\section{Response of the viscous limit of a heat pipe to single changes}

A heat pipe transports heat as the latent heat of a vapour that flows from an evaporator to a condenser. The pressure at the evaporator end drives this flow against viscous friction, and the pressure at the condenser end cannot fall below zero. The heat flow therefore has an upper bound, the viscous limit $Q_v$.

\paragraph{Question.} A model lithium pipe operates at 1000 K. Does its viscous limit rise or fall, and by how much, when (a) the vapour core is widened or subdivided, (b) a section is lengthened or the heater is moved, (c) the temperature is changed, (d) lithium-7 is replaced by lithium-6, or (e) the latent heat is raised? (f) How much of the bound remains available when the condenser-end pressure is held above zero?

\subsection{Premises and the bound}

The vapour occupies a circular core of radius $r_v$ and area $A_v=\pi r_v^2$. The axial coordinate $z$ runs from the closed evaporator end, $z=0$, to the closed condenser end, $z=L$. The flow is steady and laminar, with no axial slip at the wall. The pressure $p$ is taken as uniform over each cross-section, and the axial momentum balance is taken between the pressure gradient and the radial shear, without inertia or gravity. The vapour is a pure ideal gas of molar mass $M$ at a uniform temperature $T$, so that its density is $\rho=pM/(RT)$, with $R$ the gas constant. Its viscosity $\mu_v$ is independent of pressure. The wick returns all the condensate, and the heat flow $Q$ equals the total evaporation rate times the latent heat per unit mass, $h_{fg}$. These premises define the range of validity of all that follows.

With $r$ the distance from the axis, the momentum balance and its solution for the axial velocity $u$ are
\begin{equation}
\frac{\mu_v}{r}\frac{\partial}{\partial r}\left(r\frac{\partial u}{\partial r}\right)=\frac{dp}{dz},
\qquad
u=-\frac{r_v^2-r^2}{4\mu_v}\frac{dp}{dz}.
\end{equation}
Integrating $\rho u$ over the cross-section and inserting the gas law gives the local mass flow,
\begin{equation}
\dot m(z)=-\frac{\pi r_v^4\rho}{8\mu_v}\frac{dp}{dz}
=-\frac{\pi r_v^4M}{16\mu_vRT}\frac{d(p^2)}{dz}.
\label{eq:flow}
\end{equation}

Let evaporation and condensation have prescribed distributions $w_e(z)$ and $w_c(z)$, each with unit integral, with the evaporator lying upstream of the condenser. Mass conservation reads $d\dot m/dz=(Q/h_{fg})(w_e-w_c)$, with $\dot m=0$ at both ends. Integration by parts then gives
\begin{equation}
\int_0^L\dot m\,dz=\frac{Q}{h_{fg}}L_{\mathrm{eff}},
\qquad
L_{\mathrm{eff}}=\int_0^L z\,w_c\,dz-\int_0^L z\,w_e\,dz .
\label{eq:centroid}
\end{equation}
The effective length is thus the distance between the centroids of heat input and heat removal. For a uniformly heated evaporator of length $L_e$, an adiabatic section of length $L_a$ and a uniformly cooled condenser of length $L_c$,
\begin{equation}
L_{\mathrm{eff}}=\tfrac12L_e+L_a+\tfrac12L_c .
\label{eq:leff}
\end{equation}

Write $p_0$ and $\rho_0$ for the pressure and density at $z=0$, and $p_L$ for the pressure at $z=L$. Integrating Eq.~\eqref{eq:flow} along the pipe, and using $Mp_0^2/(RT)=\rho_0p_0$, yields
\begin{equation}
Q=Q_v\left(1-\frac{p_L^2}{p_0^2}\right),
\qquad
Q_v=\frac{A_vr_v^2h_{fg}\rho_0p_0}{16\mu_vL_{\mathrm{eff}}}.
\label{eq:bound}
\end{equation}
Since $p_L^2\ge0$, the heat flow cannot exceed $Q_v$, and it approaches this value as $p_L\to0$.

The factors in $Q_v$ are not independent, because $\rho_0$ contains $p_0$, $M$ and $T$. In terms of the molar latent heat $\Lambda=Mh_{fg}$,
\begin{equation}
Q_v=\frac{\pi r_v^4\,\Lambda\,p_0^2}{16\,\mu_vRT\,L_{\mathrm{eff}}}.
\label{eq:molar}
\end{equation}
Two further premises close the model. First, $p_0$ is the saturation pressure at $T$. It follows from the Clausius--Clapeyron equation for an ideal vapour, with constant $\Lambda$ and with the liquid volume set to zero. Second, the viscosity scales as that of a dilute gas of hard spheres of fixed diameter. With an asterisk marking the reference state,
\begin{equation}
p_0=p_\infty\exp\left(-\frac{\Lambda}{RT}\right),
\qquad
\mu_v=\mu_*\left(\frac{MT}{M_*T_*}\right)^{1/2},
\label{eq:closure}
\end{equation}
where the constant $p_\infty$ is fixed by the reference pressure.

\subsection{The reference pipe}

The vapour is taken to be monatomic lithium-7, of atomic mass 7.016 amu, at $T_*=$ 1000 K. The following are assumed parameters of the model: a saturation pressure of 100 Pa, a molar latent heat of 150 kJ/mol, a viscosity of 1.0 × 10⁻⁵ Pa\,s, a core radius of 5 mm, and section lengths $L_e=$ 0.2 m, $L_a=$ 0.2 m and $L_c=$ 0.4 m. All numerical results below belong to this model.

These inputs give $\rho_0=$ 0.0844 g/m$^3$, $h_{fg}=$ 21.4 kJ/g and $L_{\mathrm{eff}}=$ 0.500 m. Equation~\eqref{eq:bound} then gives the reference bound $Q_v^*=$ 4.43 W. The dimensionless latent heat, $b=\Lambda/(RT_*)$, is 18.0.

For each change, the response is the ratio $G=Q_v/Q_v^*$. The sensitivity to a parameter $X$, evaluated in the reference state, gives an estimate of $G$ that is of first order in $\ln Q_v$:
\begin{equation}
S_X=\frac{\partial\ln Q_v}{\partial\ln X},
\qquad
G_{\mathrm{est}}=\exp\left(S_X\frac{\Delta X}{X}\right).
\label{eq:estimate}
\end{equation}
The reasoning for each change supplies $S_X$, and the calculation evaluates Eq.~\eqref{eq:bound} in the changed state.

\subsection{Responses}

\subsubsection*{(a) Core radius}

\paragraph{Reasoning.} A wider core has more area, in proportion to $r_v^2$. At a given pressure gradient its mean velocity is also higher, again in proportion to $r_v^2$. The bound rises, with $S_r=4$. Widening the core by 10\,\% should multiply it by about 1.49.

\paragraph{Calculation.} The ratio is $G=(1+\Delta r_v/r_v)^4$, which is 1.46, and the bound becomes 6.48 W. Now let the original area be divided among $N$ equal circular cores that share the load equally. Each has radius $r_v/\sqrt N$ and carries at most $Q_v^*/N^2$, so that together they give $G=1/N$. Four cores carry at most 1.11 W, although the total flow area is unchanged.

\subsubsection*{(b) Lengths and heater position}

\paragraph{Reasoning.} The available fall in $p^2$ is fixed at $p_0^2$. Spreading it over a longer path lowers the flow, with $S_L=-1$ for the effective length. The adiabatic section carries the full mass flow, whereas a uniform evaporator carries half of it on average. Length added to the adiabatic section should therefore cost more than the same length added to the evaporator. Moving the heat input towards the condenser shortens the path and should raise the bound.

\paragraph{Calculation.} Here $G=L_{\mathrm{eff}}^*/L_{\mathrm{eff}}$. By Eq.~\eqref{eq:leff}, adding 0.2 m to the adiabatic section makes the effective length 0.700 m and gives a ratio of 0.714. Adding the same length to the evaporator makes it 0.600 m and gives 0.833. Finally, let the heat enter uniformly through the half of the original evaporator that adjoins the adiabatic section. The input centroid moves from $L_e/2$ to $3L_e/4$, and Eq.~\eqref{eq:centroid} gives an effective length of 0.450 m. The ratio is then 1.11, with no change in the dimensions of the pipe.

\subsubsection*{(c) Temperature}

\paragraph{Reasoning.} Three effects compete. Warming raises the saturation pressure, which enters twice, once as the driving pressure and once through the density. At a given pressure, warming lowers the density as $1/T$. It also raises the viscosity as $T^{1/2}$. Equations~\eqref{eq:molar} and \eqref{eq:closure} add these contributions to
\begin{equation}
S_T=2b-1-\tfrac12=2b-\tfrac32 .
\end{equation}
The pressure term wins when $b>3/4$, as it does in the reference pipe, where $S_T$ is 34.6. A rise of 20 K should about double the bound, and an equal fall should about halve it.

\paragraph{Calculation.} With $t=T/T_*$, the same equations give
\begin{equation}
\ln G=2b\left(1-\frac1t\right)-\frac32\ln t .
\label{eq:temp}
\end{equation}
At 1020 K the saturation pressure is 142 Pa. The factor $p_0^2$ multiplies the bound by 2.03, and the factor $1/(\mu_vT)$ multiplies it by 0.971, so that $G$ is 1.97. At 980 K the pressure is 69.2 Pa and $G$ is 0.494.

The derivatives of Eq.~\eqref{eq:temp} are
\begin{equation}
\frac{d\ln G}{dt}=\frac{2b}{t^2}-\frac{3}{2t},
\qquad
\frac{d^2\ln G}{dt^2}=-\frac{4b}{t^3}+\frac{3}{2t^2}.
\end{equation}
Hence $\ln G$ is increasing and concave for $t<4b/3$, a range that contains every temperature used here. A concave function lies below its tangent, so Eq.~\eqref{eq:estimate} overestimates $G$ for both warming and cooling.

\subsubsection*{(d) Isotope}

\paragraph{Reasoning.} Assume that the two isotopes have the same saturation pressure, molar latent heat and hard-sphere diameter. The lighter vapour is less dense, since $\rho_0\propto M$, but carries more latent heat per unit mass, since $h_{fg}\propto1/M$. These effects cancel in the product $\rho_0h_{fg}$. What remains is the viscosity, proportional to $M^{1/2}$, so that $S_M=-1/2$. The lighter isotope should raise the bound by a factor of about 1.07.

\paragraph{Calculation.} For lithium-6, of atomic mass 6.015 amu, the ratio $G=(M_*/M)^{1/2}$ is 1.080 and the bound is 4.78 W. The limiting mass flow $Q_v/h_{fg}$ varies as $M^{1/2}$. It falls by 7.4\,\% while the limiting heat flow rises by 8.0\,\%.

\subsubsection*{(e) Latent heat}

\paragraph{Reasoning.} The sign depends on what is held fixed. At fixed $p_0$, the vapour flow is unchanged and each mole carries more heat, so $S_\Lambda=1$. At fixed $p_\infty$, a larger latent heat also lowers the saturation pressure through Eq.~\eqref{eq:closure}. Since this pressure enters squared, $S_\Lambda=1-2b$, which is −35.1 for the reference pipe. The bound should rise in the first case and fall in the second.

\paragraph{Calculation.} Replacing $\Lambda$ by $(1+\epsilon)\Lambda$ in Eq.~\eqref{eq:molar} gives
\begin{equation}
G=1+\epsilon\quad(p_0\text{ fixed}),
\qquad
G=(1+\epsilon)\,e^{-2b\epsilon}\quad(p_\infty\text{ fixed}).
\end{equation}
For an increase of 5\,\%, the first ratio is 1.05. In the second case the saturation pressure drops to 40.6 Pa and the ratio is 0.173.

\subsubsection*{(f) Condenser-end pressure}

\paragraph{Reasoning.} Raising $p_L$ leaves $Q_v$ unchanged and lowers the heat flow $Q$. By Eq.~\eqref{eq:flow}, each decrement of pressure contributes to the flow in proportion to the density at that pressure. The decrements nearest zero pressure contribute least. Giving up a small fraction of the pressure drop should therefore cost a smaller fraction of the heat flow.

\paragraph{Calculation.} With $x=p_L/p_0$, Eq.~\eqref{eq:bound} factorises as
\begin{equation}
\frac{Q}{Q_v}=1-x^2=2\,(1-x)\,\frac{1+x}{2}.
\end{equation}
The factor $1-x$ is the pressure drop in units of $p_0$. The factor $(1+x)/2$ is the mean of the two end densities in units of $\rho_0$, and its rise partly offsets the smaller drop. At $x=1/10$ the heat flow is 4.38 W, a loss of 1.0\,\%. At $x=1/2$ it is 3.32 W, or three quarters of the bound.

\subsection{Comparison and compensation}

Table~\ref{tab:response} collects the estimated and calculated responses. In every row the two ratios lie on the same side of unity, so the reasoning gives the sign of the effect.

\begin{table}[ht]
\centering
\caption{Response of the viscous limit of the model pipe, whose reference value is 4.43 W.}
\label{tab:response}
\begin{tabular}{lccc}
\hline
Change & $G_{\mathrm{est}}$ & $G$ & $Q_v$ (W)\\
\hline
Radius up by 10\,\% & 1.49 & 1.46 & 6.48\\
Adiabatic section longer by 0.2 m & 0.670 & 0.714 & 3.16\\
Evaporator longer by 0.2 m & 0.819 & 0.833 & 3.69\\
Heater on inner half of evaporator & 1.11 & 1.11 & 4.92\\
Temperature up by 20 K & 2.00 & 1.97 & 8.72\\
Temperature down by 20 K & 0.501 & 0.494 & 2.19\\
Lithium-6 for lithium-7 & 1.07 & 1.08 & 4.78\\
$\Lambda$ up by 5\,\%, $p_0$ fixed & 1.05 & 1.05 & 4.65\\
$\Lambda$ up by 5\,\%, $p_\infty$ fixed & 0.173 & 0.173 & 0.765\\
\hline
\end{tabular}
\end{table}

Geometry and temperature enter Eq.~\eqref{eq:molar} through separate factors, so their responses multiply and one can offset the other. Halving the radius divides the bound by 16, and restoring it requires a temperature at which Eq.~\eqref{eq:temp} gives $G=16$. The first-order estimate of the rise, $\Delta T=T_*\ln G/S_T$, is 80.2 K. By concavity the required rise is larger, and the root of Eq.~\eqref{eq:temp} gives 87.3 K.

The plot below shows $Q_v$ against temperature for core radii of 5 mm and 2.5 mm at $L_{\mathrm{eff}}=$ 0.500 m, calculated from Eq.~\eqref{eq:temp} and estimated from Eq.~\eqref{eq:estimate} with $S_T$. On the logarithmic scale, halving the radius shifts the curve down without changing its shape, and each estimate is a straight line that touches its curve at $T_*$ and lies above it elsewhere. The narrower pipe regains $Q_v^*$ at 1087 K, whereas its estimate reaches this level already at 1080 K.

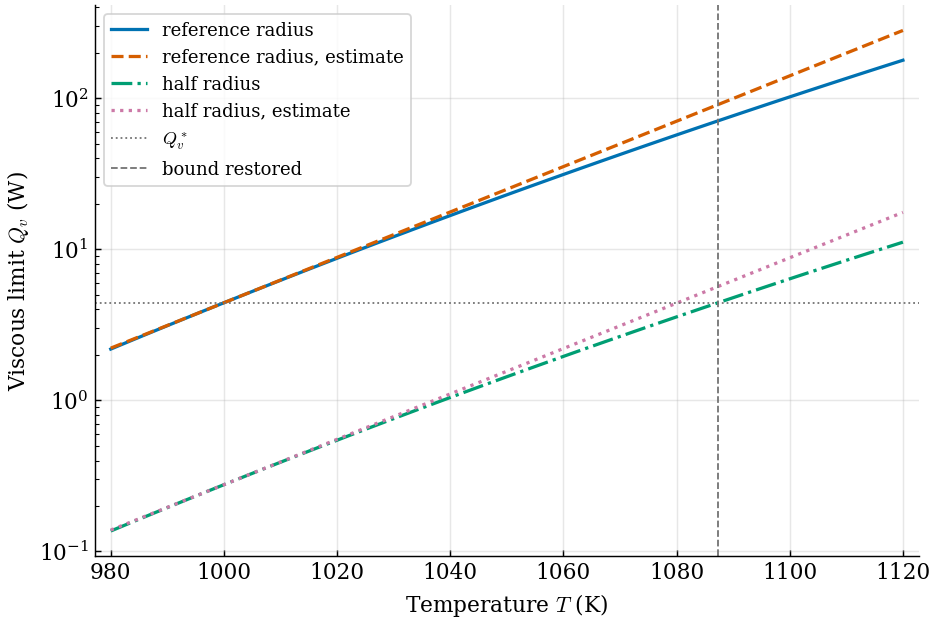

Equation~\eqref{eq:temp} also sets the temperature margin at a fixed load. Let the reference pipe carry $Q=\tfrac34Q_v^*$, so that $p_L/p_0=1/2$. At any other temperature, Eq.~\eqref{eq:bound} gives
\begin{equation}
\frac{p_L}{p_0}=\left(1-\frac{3}{4G}\right)^{1/2}.
\end{equation}
Warming by 20 K raises this ratio to 0.787. Cooling lowers it, and it reaches zero at $G=3/4$, which corresponds to a fall of 8.25 K. Below 991.8 K, no steady flow that satisfies the premises carries this load.